# Wei–Norman factorisation and the Majorana formula in two, three and six levels

## Conventions and model

I take one spin $j$ with dimensionless operators $J_x,J_y,J_z$ and $J_\pm=J_x\pm iJ_y$, so that

$$[J_z,J_\pm]=\pm J_\pm,\qquad \tfrac12[J_+,J_-]=J_z .$$

The states $|m\rangle$ are eigenstates of $J_z$, with phases that make the matrix elements of $J_\pm$ real and non-negative. I write matrices in order of decreasing $m$. The spin is isolated and its Hamiltonian is linear in $\mathbf J$, so the propagator obeys

$$i\dot U=\left(aJ_++bJ_z+a^*J_-\right)U,\qquad U(0)=1. \tag{1}$$

Here $a(t)$ is complex, $b(t)$ is real, and both are piecewise continuous angular frequencies. These are the premises of every general statement below. The transition probabilities are $P(m\to m')=|\langle m'|U|m\rangle|^2$.

For closed forms I choose $H=g_s\mu_B\,\mathbf B\cdot\mathbf J$ with the rotating field $\mathbf B=(B_1\cos\omega t,\,B_1\sin\omega t,\,B_0)$. With $\omega_0=g_s\mu_BB_0/\hbar$ and $\omega_1=g_s\mu_BB_1/\hbar>0$, this is Eq. (1) with

$$a=\tfrac12\omega_1e^{-i\omega t},\qquad b=\omega_0 . \tag{2}$$

I substitute $U=e^{-i\omega tJ_z}V$ and use $e^{i\omega tJ_z}J_\pm e^{-i\omega tJ_z}=e^{\pm i\omega t}J_\pm$. This leaves $i\dot V=(\Delta J_z+\omega_1J_x)V$ with the detuning $\Delta=\omega_0-\omega$. The coefficients are now constant, so for any $j$

$$V=e^{-2i\theta K},\qquad K=vJ_z+uJ_x, \tag{3}$$

where

$$\Omega=\sqrt{\Delta^2+\omega_1^2},\qquad \theta=\frac{\Omega t}{2},\qquad u=\frac{\omega_1}{\Omega},\qquad v=\frac{\Delta}{\Omega}.$$

Since $u^2+v^2=1$, the operator $K$ is the spin component along a unit vector and has eigenvalues $-j,\dots,j$. I abbreviate

$$D=\cos\theta+iv\sin\theta,\qquad \eta=u\sin\theta,\qquad |D|^2+\eta^2=1 .$$

## Two levels: the factorisation

For $j=1/2$ the Hamiltonian is Hermitian and traceless. For any drive the propagator is therefore unitary with unit determinant:

$$U=\begin{pmatrix}\alpha&\beta\\-\beta^*&\alpha^*\end{pmatrix},\qquad |\alpha|^2+|\beta|^2=1 .$$

I define the flip probability $p=|\beta|^2$. In two dimensions $J_\pm^2=0$, so the ordered product of three exponentials is

$$e^{g_+J_+}e^{g_0J_z}e^{g_-J_-}=e^{-g_0/2}\begin{pmatrix}e^{g_0}+g_+g_-&g_+\\g_-&1\end{pmatrix}. \tag{4}$$

The lower right entry cannot vanish, so matching Eq. (4) to $U$ requires $\alpha\neq0$. In that case three entries give

$$e^{-g_0/2}=\alpha^*,\qquad g_+=\frac{\beta}{\alpha^*},\qquad g_-=-\frac{\beta^*}{\alpha^*}, \tag{5}$$

and the fourth agrees because both determinants equal 1. From Eq. (5) I read off

$$|g_+|^2=|g_-|^2=\frac{p}{1-p},\qquad |e^{-g_0}|=1-p,\qquad g_+g_-e^{-g_0}=-p. \tag{6}$$

The first relation inverts to

$$p=\frac{|g_+|^2}{1+|g_+|^2}. \tag{7}$$

For the rotating field, $K^2=1/4$ turns Eq. (3) into $V=\cos\theta-2iK\sin\theta$. Hence $\alpha=e^{-i\omega t/2}D^*$ and $\beta=-ie^{-i\omega t/2}\eta$, and the closed solution is

$$g_+=-ie^{-i\omega t}\frac{\eta}{D},\qquad g_0=-i\omega t-2\ln D,\qquad g_-=-i\frac{\eta}{D}, \tag{8}$$

$$p=\eta^2=\frac{\omega_1^2}{\Omega^2}\sin^2\frac{\Omega t}{2}. \tag{9}$$

For $\Delta\neq0$ the function $D$ has no zero, and I continue its logarithm from $\ln D=0$ at $t=0$.

## The general factorisation

For arbitrary $j$, $a(t)$ and $b(t)$ I insert the Wei–Norman form

$$U=e^{g_+J_+}e^{g_0J_z}e^{g_-J_-} \tag{10}$$

into Eq. (1). The commutation relations give

$$e^{xJ_+}J_ze^{-xJ_+}=J_z-xJ_+,\qquad e^{xJ_z}J_-e^{-xJ_z}=e^{-x}J_-,$$

$$e^{xJ_+}J_-e^{-xJ_+}=J_-+2xJ_z-x^2J_+ .$$

With these I move each differentiated factor to the left:

$$\dot UU^{-1}=\dot g_+J_++\dot g_0\,(J_z-g_+J_+)+\dot g_-e^{-g_0}\left(J_-+2g_+J_z-g_+^2J_+\right).$$

This must equal $-i(aJ_++bJ_z+a^*J_-)$. The coefficient of $J_-$ fixes $\dot g_-$, that of $J_z$ then fixes $\dot g_0$, and that of $J_+$ fixes $\dot g_+$:

$$i\dot g_+=a+bg_+-a^*g_+^2,\qquad i\dot g_0=b-2a^*g_+,\qquad i\dot g_-=a^*e^{g_0}. \tag{11}$$

All three functions start at zero. The first equation is a Riccati equation for $g_+$ alone. Once it is solved, the other two are quadratures:

$$g_0=-i\int_0^t\left(b-2a^*g_+\right)dt',\qquad g_-=-i\int_0^t a^*e^{g_0}\,dt' .$$

The value of $j$ appears nowhere in Eq. (11). The functions found from two levels therefore serve for every spin, up to the first zero of $\alpha$.

To compare the closed solution (8) with Eq. (11), I use two identities that follow from the definitions of $D$ and $\eta$:

$$\dot\eta D-\eta\dot D=\frac{\omega_1}{2},\qquad -2i\frac{\dot D}{D}=\Delta+i\omega_1\frac{\eta}{D}.$$

The first gives $i\dot g_-=\tfrac12\omega_1/D^2$, which is $a^*e^{g_0}$. The second gives $i\dot g_0=\omega_0+i\omega_1\eta/D$, which is $b-2a^*g_+$. With $g_+=e^{-i\omega t}g_-$, the Riccati equation reduces to $|D|^2+\eta^2=1$. All three equations hold.

To pass beyond a zero of $\alpha$, I realise spin $j$ as the permutation-symmetric subspace of $N=2j$ spins $1/2$. The Hamiltonian is then a sum of identical one-spin terms, and $U$ is the $N$-fold tensor power of the two-level propagator, restricted to that subspace. Each exponential in Eq. (10) is likewise the tensor power of its two-level version. Consequently Eq. (10), with the functions (5), holds at every time at which $\alpha\neq0$. The entries of $U$ are polynomials in $\alpha,\beta,\alpha^*,\beta^*$, so they remain continuous where $\alpha$ vanishes.

## Three levels, solved directly

Spin 1 is the smallest spin whose probabilities can be compared with those of spin $1/2$. I solve it from Eq. (3) without using the factorisation. Here

$$K=\begin{pmatrix}v&u/\sqrt2&0\\u/\sqrt2&0&u/\sqrt2\\0&u/\sqrt2&-v\end{pmatrix},\qquad K^3=K,$$

so the exponential series sums to $V=1-iK\sin2\theta-K^2(1-\cos2\theta)$. Written out,

$$V=\begin{pmatrix}D^{*2}&-i\sqrt2\,\eta D^*&-\eta^2\\-i\sqrt2\,\eta D^*&1-2\eta^2&-i\sqrt2\,\eta D\\-\eta^2&-i\sqrt2\,\eta D&D^2\end{pmatrix}.$$

The factor $e^{-i\omega tJ_z}$ multiplies each row by a phase and drops out of the probabilities. With $\eta^2=p$ and $|D|^2=1-p$, these are

$$P=\begin{pmatrix}(1-p)^2&2p(1-p)&p^2\\2p(1-p)&(1-2p)^2&2p(1-p)\\p^2&2p(1-p)&(1-p)^2\end{pmatrix}. \tag{12}$$

Detuning, drive strength and duration enter all nine entries through the two-level flip probability (9).

## The Majorana formula

For general $j$ I label the states by $k=j+m=0,\dots,N$, so that $J_+|k\rangle=\sqrt{(k+1)(N-k)}\,|k+1\rangle$. Applying $J_+$ repeatedly gives, for $s\ge k$,

$$\langle s|e^{xJ_+}|k\rangle=\langle k|e^{xJ_-}|s\rangle=x^{s-k}\binom sk\sqrt{\binom Ns\Big/\binom Nk}.$$

Let $r=j+m$ label the initial state and $s=j+m'$ the final one. In Eq. (10) the right factor lowers $r$ to some $k$, the middle factor multiplies by $e^{(k-j)g_0}$, and the left factor raises $k$ to $s$. Summing over $k$,

$$\langle s|U|r\rangle=\sqrt{\binom Nr\binom Ns}\;g_+^s\,g_-^r\,e^{-jg_0}\sum_{k=0}^{\min(r,s)}\frac{\binom rk\binom sk}{\binom Nk}\left(\frac{e^{g_0}}{g_+g_-}\right)^{k}.$$

By Eq. (6) the last bracket equals $-1/p$, and the squared modulus of $g_+^sg_-^re^{-jg_0}$ is $p^{r+s}(1-p)^{N-r-s}$. This gives the Majorana formula in the form

$$P(m\to m')=\binom Nr\binom Ns\,p^{r+s}(1-p)^{N-r-s}\left[\sum_{k=0}^{\min(r,s)}\frac{\binom rk\binom sk}{\binom Nk}\left(-\frac1p\right)^k\right]^2. \tag{13}$$

The derivation uses $0<p<1$, and the end points follow as limits by the continuity of $U$. For any drive of the form (1), all spin-$j$ probabilities are thus fixed by the single number $p$, which Eq. (7) supplies from the Riccati solution.

For the initial state $m=-j$ the sum has one term, and the distribution is binomial:

$$P(-j\to m')=\binom{2j}{j+m'}\,p^{\,j+m'}(1-p)^{\,j-m'}. \tag{14}$$

Its mean is $\langle J_z\rangle=j(2p-1)$ and its variance is $2jp(1-p)$.

For $N=2$, Eq. (14) gives $(1-p)^2$, $2p(1-p)$ and $p^2$, the column of Eq. (12) that starts from $m=-1$. For $r=s=1$, Eq. (13) gives $4p^2\,[1-1/(2p)]^2=(1-2p)^2$, the central entry. The remaining entries agree as well.

The central entry contains an interference term. In the symmetric state of two spins with $m=0$, the amplitude for neither spin to flip is $|\alpha|^2=1-p$, and the amplitude for both to flip is $-|\beta|^2=-p$. These add before squaring. The result lies below the sum of their squares by $2p(1-p)$ and vanishes at $p=1/2$.

## Six levels: a model of Mn²⁺ in MgO

I model the Mn²⁺ centre in MgO as an isolated spin $j=5/2$ with an assumed isotropic factor $g_s$ = 2. The Hamiltonian is the Zeeman term, with no fine-structure or hyperfine term, and the numbers below belong to this model.

I set $B_0$ = 0.35 T, $B_1$ = 0.1 mT and $\Delta=3\omega_1/4$, so that $u=4/5$ and $v=3/5$. The frequencies are $\omega_0/2\pi$ = 9.80 GHz, $\omega_1/2\pi$ = 2.80 MHz and $\Omega/2\pi$ = 3.50 MHz. A pulse of length $\tau$ = 80 ns gives $\theta$ = 0.8794, and Eq. (8) yields:

| Quantity | Real part | Imaginary part |
|---|---|---|
| $g_-=e^{i\omega\tau}g_+$ | -0.4593 | -0.6336 |
| $g_0+i\omega\tau$ | 0.4777 | -1.2545 |

Then $|g_+|^2$ = 0.6124, and Eq. (7) gives $p$ = 0.3798, in agreement with Eq. (9).

For comparison I exponentiate the $6\times6$ matrix $K$ in Eq. (3) numerically. The resulting $U$ agrees with the product in Eq. (10) entry by entry, phases included. The probabilities from two initial states are:

| $m'$ | From $-5/2$, Eq. (14) | From $-5/2$, direct | From $-1/2$, Eq. (13) | From $-1/2$, direct |
|---|---|---|---|---|
| $-5/2$ | 0.09175 | 0.09175 | 0.34412 | 0.34412 |
| $-3/2$ | 0.28095 | 0.28095 | 0.00298 | 0.00298 |
| $-1/2$ | 0.34412 | 0.34412 | 0.22024 | 0.22024 |
| $+1/2$ | 0.21074 | 0.21074 | 0.00504 | 0.00504 |
| $+3/2$ | 0.06453 | 0.06453 | 0.21688 | 0.21688 |
| $+5/2$ | 0.00790 | 0.00790 | 0.21074 | 0.21074 |

Starting from $-5/2$, the mean of $J_z$ is −0.601 and its variance is 1.18. Starting from $-1/2$, the distribution has local minima at $m'=-3/2$ and $m'=+1/2$. For the second of these, Eq. (13) with $N=5$, $r=2$ and $s=3$ reduces to

$$P\left(-\tfrac12\to\tfrac12\right)=p\left[3(1-p)^2-6p(1-p)+p^2\right]^2. \tag{15}$$

Besides $p=0$, it vanishes at $p=3/(6\pm\sqrt6)$, that is at 0.355 and 0.845. By Eq. (9) this drive keeps $p$ at or below $u^2$ = 0.64, so it reaches the lower root and not the upper one. It first does so at $t$ = 76.4 ns.

The reduction of Eq. (13) to a polynomial in $p$ is plotted for $j=5/2$ and $m=-1/2$, with Eq. (15) beside the results for $m'=-1/2$ and $m'=-3/2$; the curves hold for any drive of the form (1). The pulse of length $\tau$ gives $p$ = 0.3798, between the zero of the $m'=+1/2$ curve at 0.355 and that of the $m'=-3/2$ curve at $2/5$, which explains the two local minima in the table. The upper root of Eq. (15) lies beyond the marked bound $u^2$ = 0.64.

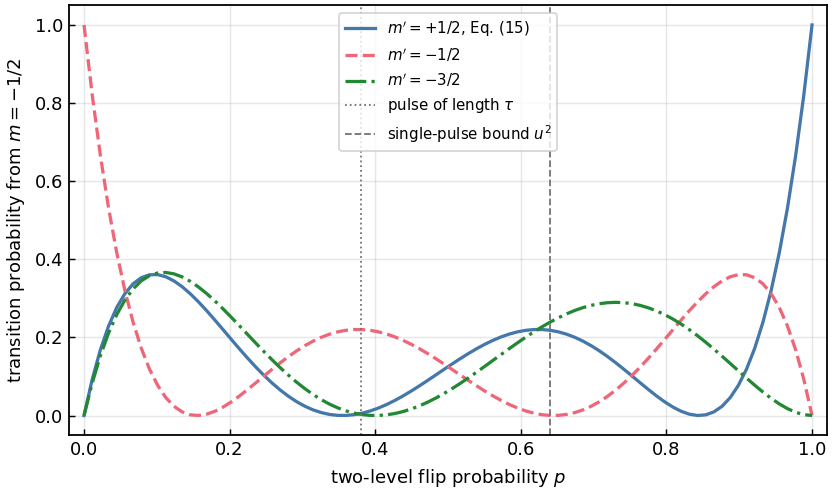

## A drive with a phase jump

To compare Eq. (13) with a drive other than Eq. (2), I follow the first pulse by a second of the same length, with the phase of the rotating field advanced by $\pi/2$. During the second pulse $K$ is replaced by $K'=vJ_z+uJ_y$, and the total propagator in the rotating frame is $e^{-2i\theta K'}e^{-2i\theta K}$. For two levels it equals

$$\begin{pmatrix}D^*&-\eta\\\eta&D\end{pmatrix}\begin{pmatrix}D^*&-i\eta\\-i\eta&D\end{pmatrix}.$$

The upper right entry is $-\eta(D+iD^*)=-(1+i)\,\eta\,(\cos\theta+v\sin\theta)$, so the flip probability after both pulses is

$$p_2=2\eta^2(\cos\theta+v\sin\theta)^2 .$$

With the values above, $p_2$ = 0.9189, which exceeds the single-pulse bound $u^2$. For spin $5/2$, Eq. (14) gives $P(-5/2\to5/2)=p_2^5$ = 0.65499, and Eq. (15) gives $P(-1/2\to1/2)$ = 0.15953. Multiplying the two $6\times6$ exponentials directly gives 0.65499 and 0.15953.

## Resonance and the pole of the Riccati solution

For a single pulse with $\Delta=0$ I have $D=\cos\theta$, and Eq. (8) becomes

$$g_+=-ie^{-i\omega t}\tan\frac{\omega_1t}{2}.$$

This diverges at $t=\pi/\omega_1$, which is 179 ns for the model. At that instant $\alpha=0$, so the product in Eq. (10) does not exist, while Eq. (7) has the limit $p=1$. The two-level propagator is then purely off-diagonal. Every one of the $N$ constituent spins flips, the label $r$ goes to $N-r$, and $P(m\to-m)=1$ for each of the six initial states.